SUPPLY NOISE ON A DECOUPLED POWER GRID: A WRONG ATTEMPT AND ITS REPAIR

1. PROBLEM AND CONVENTIONS

A load at r = 0 draws a sinusoidal current of amplitude I from a power grid. Decoupling capacitance is spread evenly over the grid. Wanted: how far the supply noise reaches.

Premises:
- The grid is an infinite, uniform, continuous sheet. The load is a point, and r > 0.
- Time dependence: the physical droop is Re[V(r) exp(iωt)], with ω = 2πf. V is the loss of voltage between the power net and the return net.
- j(r) is the sheet current density (current per width) flowing towards the load.
- Rs and Ls are the resistance and inductance per square of the whole loop, power net plus return net. A changing j causes the inductive drop Ls dj/dt per length.
- c is an ideal capacitance per area between the two nets. It delivers all the alternating current of the load.
- Square roots are taken with positive real part.
- The amplitude decay length λ is the distance over which the exponential factor of the far amplitude falls by 1/e. A further factor 1/√r is counted separately.

Two model grids, each taken alone, with the same c = 5 fF/µm² and f = 5 GHz:
- Grid A, fine and local: Rs = 2 Ω per square, assumed Ls = 0.5 pH per square.
- Grid B, thick and upper: assumed Rs = 0.02 Ω per square, assumed Ls = 2 pH per square.

Question: find λ on grid B, and the transfer impedance |V|/I at r = 2000 µm.

2. WRONG ATTEMPT (its answer for grid B is false)

W1. Charge balance. The capacitors in a ring of width dr deliver the current iωcV · 2πr dr. The inward current 2πrj grows by this amount as the ring is crossed towards the load:

   d(rj)/dr = −iωc r V

W2. Voltage drop along the grid:

   −dV/dr = Rs j

W3. Eliminate j:

   (1/r) d/dr (r dV/dr) = iωRs c V

W4. The solution that vanishes at infinity is a multiple of K0, the modified Bessel function of the second kind. The condition 2πrj → I for r → 0 fixes the factor, because −x dK0(x)/dx → 1 for x → 0:

   V = (I Rs/2π) K0(κ0 r),   κ0 = √(iωRs c)

W5. Since √i = (1 + i)/√2, the real part of κ0 is √(ωRs c/2). Its inverse is the decay length:

   λ0 = √(2/(ωRs c))

W6. Numbers. Grid A gives λ0 = 79.8 µm. The attempt carries the same formula over to grid B and finds

   λ0 = 798 µm,
   |V|/I = 1.69 × 10⁻⁴ Ω at r = 2000 µm.

Both values for grid B are wrong.

3. THE SYMPTOM

Put the attempt's own current back into the grid. A sheet current of amplitude |j| causes
- a resistive drop Rs|j| per length, which was counted;
- an inductive drop ωLs|j| per length, which was not.

Their ratio is the same at every radius:

   q = ωLs/Rs

Grid B: ωLs = 0.0628 Ω against Rs = 0.02 Ω, so q = 3.14. The drop left out exceeds the drop kept.

Grid A: ωLs = 0.0157 Ω against Rs = 2 Ω, so q = 0.00785.

The attempt therefore contradicts itself on grid B.

4. THE FAULTY LINE

It is W2. Line W1 is charge conservation and contains no property of the wires, so it stands. In W2 the grid impedance per square was taken as Rs. With the phasor convention above, d/dt becomes iω, and the line must read

   −dV/dr = Zs j,   Zs = Rs + iωLs

5. MENDED DERIVATION

M1. Eliminate j between W1 and the mended line:

   (1/r) d/dr (r dV/dr) = κ² V,   κ² = iωc(Rs + iωLs) = −ω²Ls c + iωRs c

M2. The conditions at infinity and at the load are those of W4, with Zs in place of Rs:

   V = (I Zs/2π) K0(κr)

Inductance thus enters twice, in the prefactor and in κ.

M3. Check of the prefactor. The capacitors together must deliver I. With ∫ x K0(x) dx = 1 from 0 to ∞, which also holds along the rotated ray needed here,

   ∫ iωcV · 2πr dr = iωc Zs I/κ² = I

M4. Split κ = α + iβ. The real part of κ² and its modulus give

   α² − β² = −ω²Ls c
   α² + β² = ωc √(Rs² + ω²Ls²)

Half the sum of the two lines is

   α² = (ωc/2) [√(Rs² + ω²Ls²) − ωLs]

M5. For large |κ|r, K0(κr) → √(π/(2κr)) exp(−κr). The exponential part of the amplitude is exp(−αr), so λ = 1/α.

M6. Write α² with q:

   α² = (1/λ0²) [√(1 + q²) − q]

The product [√(1 + q²) − q][√(1 + q²) + q] equals 1. Hence

   λ = λ0 √(√(1 + q²) + q)

For q = 0 this returns λ0. For q > 0 the root exceeds 1, so inductance lengthens the reach of the noise.

M7. For evaluation, κr = (r/λ0) √(2i(1 + iq)). Grid B gives

   λ = 2020 µm,
   |V|/I = 0.00192 Ω at r = 2000 µm.

These are the mended answers for the model grid.

6. TWO BOUNDS THAT THE WRONG ANSWER BREAKS

Bound on the length. Insert λ0 and q into M6 and square:

   λ² = (2/(c Rs²)) [√(Rs²/ω² + Ls²) + Ls]

The bracket falls as ω rises and tends to 2Ls. At every finite frequency, therefore,

   λ > (2/Rs) √(Ls/c)

For grid B this floor is 2000 µm. The attempt's 798 µm lies below it; the mended 2020 µm lies above it.

The formula of W5 sends λ0 to zero as ω → ∞. The mended length stops at the floor: raising the frequency does not screen the noise more tightly than that.

M6 is plotted here for grid B against frequency, together with λ0 of W5, at fixed Rs = 0.02 Ω per square, Ls = 2 pH per square and c = 5 fF/µm². The two lengths nearly coincide at the low-frequency end. Beyond q = 1 the mended λ levels off towards the floor, while λ0 keeps falling below it.

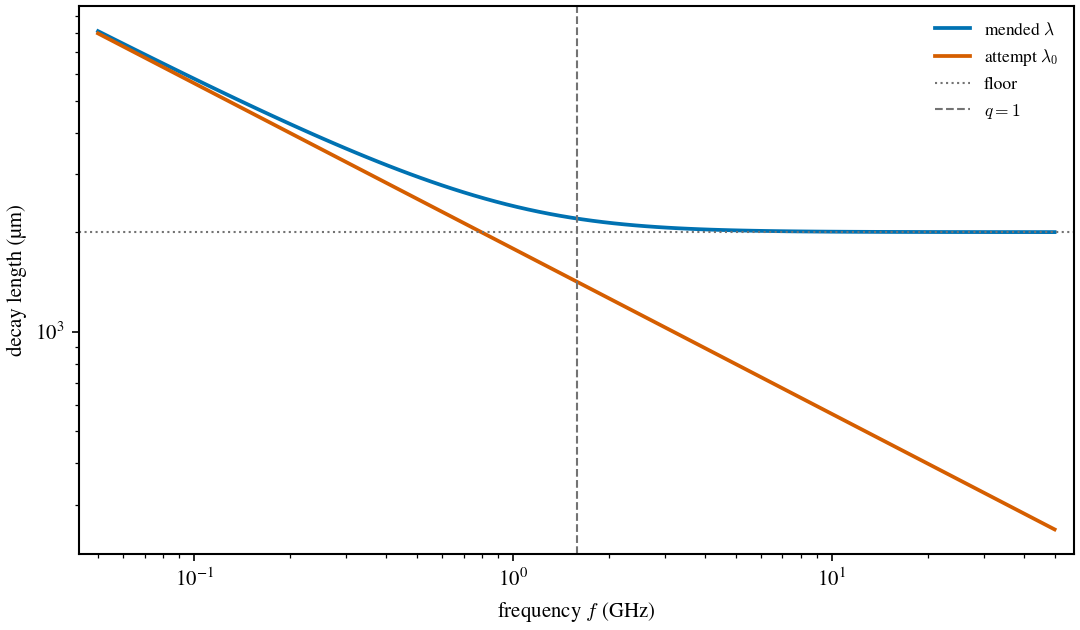

Bound on the phase speed. The far droop varies as exp(−αr) exp[i(ωt − βr)], an outgoing wave of phase speed ω/β. From M4, β² = ω²Ls c + α², so β > ω√(Ls c) and

   ω/β < 1/√(Ls c)

For grid B the limit is 1.00 × 10⁷ m/s. In the attempt α and β both equal 1/λ0, which gives the speed ωλ0 = 2.51 × 10⁷ m/s, above the limit. The mended speed is 9.88 × 10⁶ m/s, below it.

7. SIZE OF THE ERROR

Error of the length. The attempt gives the fraction λ0/λ of the mended value.

Grid A, the fine local grid at 5 GHz:
- λ0 = 79.79 µm, mended λ = 80.10 µm.
- λ0 is too short by 0.39 %.
- At r = 200 µm the attempt gives |V|/I = 0.01686 Ω, the mended formula 0.01703 Ω. The attempt is too low by 0.99 %.

Grid B, the thick upper grid at the same frequency:
- λ0 = 798 µm, mended λ = 2020 µm.
- λ0 is too short by 60.6 %.
- At r = 2000 µm the mended droop is 11.4 times the attempt's.

The two radii were chosen at equal r/λ0 = 2.51. The relative errors then differ through q alone.

For small q the expansion of M6 is λ/λ0 = 1 + q/2 + ..., so the relative error of the length is q/2 to first order. This is why the resistive formula serves grid A and fails on grid B: same capacitance, same frequency, different q.

Error of the droop far from the load. Divide M2 by W4 and use the large-argument form of K0 in both:
- the prefactors contribute |Zs|/Rs = (1 + q²)^(1/2);
- the factors 1/√|κ| contribute (1 + q²)^(−1/8), because |κ|/|κ0| = (1 + q²)^(1/4);
- the exponentials contribute exp[r(1/λ0 − 1/λ)].

Together:

   |V|/|V of the attempt| → (1 + q²)^(3/8) exp[r(1/λ0 − 1/λ)]

Since λ > λ0 for q > 0, this ratio grows exponentially with distance. The attempt errs towards too little noise, and a circuit placed by it far from the load receives more droop than was budgeted.

8. A TEST TO RUN BEFORE USING THE RESISTIVE FORMULA

Resistance and inductive reactance are equal at

   f1 = Rs/(2πLs)

Grid A: f1 = 637 GHz, above the operating frequency. Grid B: f1 = 1.59 GHz, below it.

A stated tolerance gives a sharper limit. Let λ0 be allowed to fall short of λ by the fraction δ, and set g = λ/λ0 = 1/(1 − δ). From M6,

   g² = √(1 + q²) + q,   1/g² = √(1 + q²) − q

Subtract and halve:

   q_max = (g² − 1/g²)/2

With δ = 0.1, q_max = 0.212. The highest permitted frequency is q_max f1:
- grid A: 135 GHz;
- grid B: 0.338 GHz.

At 5 GHz grid A passes and grid B does not.

9. SUMMARY

   Resistive sheet, ωLs much smaller than Rs:
   V = (I Rs/2π) K0(r√(iωRs c)),   λ0 = √(2/(ωRs c))

   Sheet with resistance and inductance:
   V = (I Zs/2π) K0(r√(iωZs c)),   Zs = Rs + iωLs
   λ = λ0 √(√(1 + q²) + q),   q = ωLs/Rs

Both pairs rest on the premises of section 1. The first pair follows from the second as q → 0.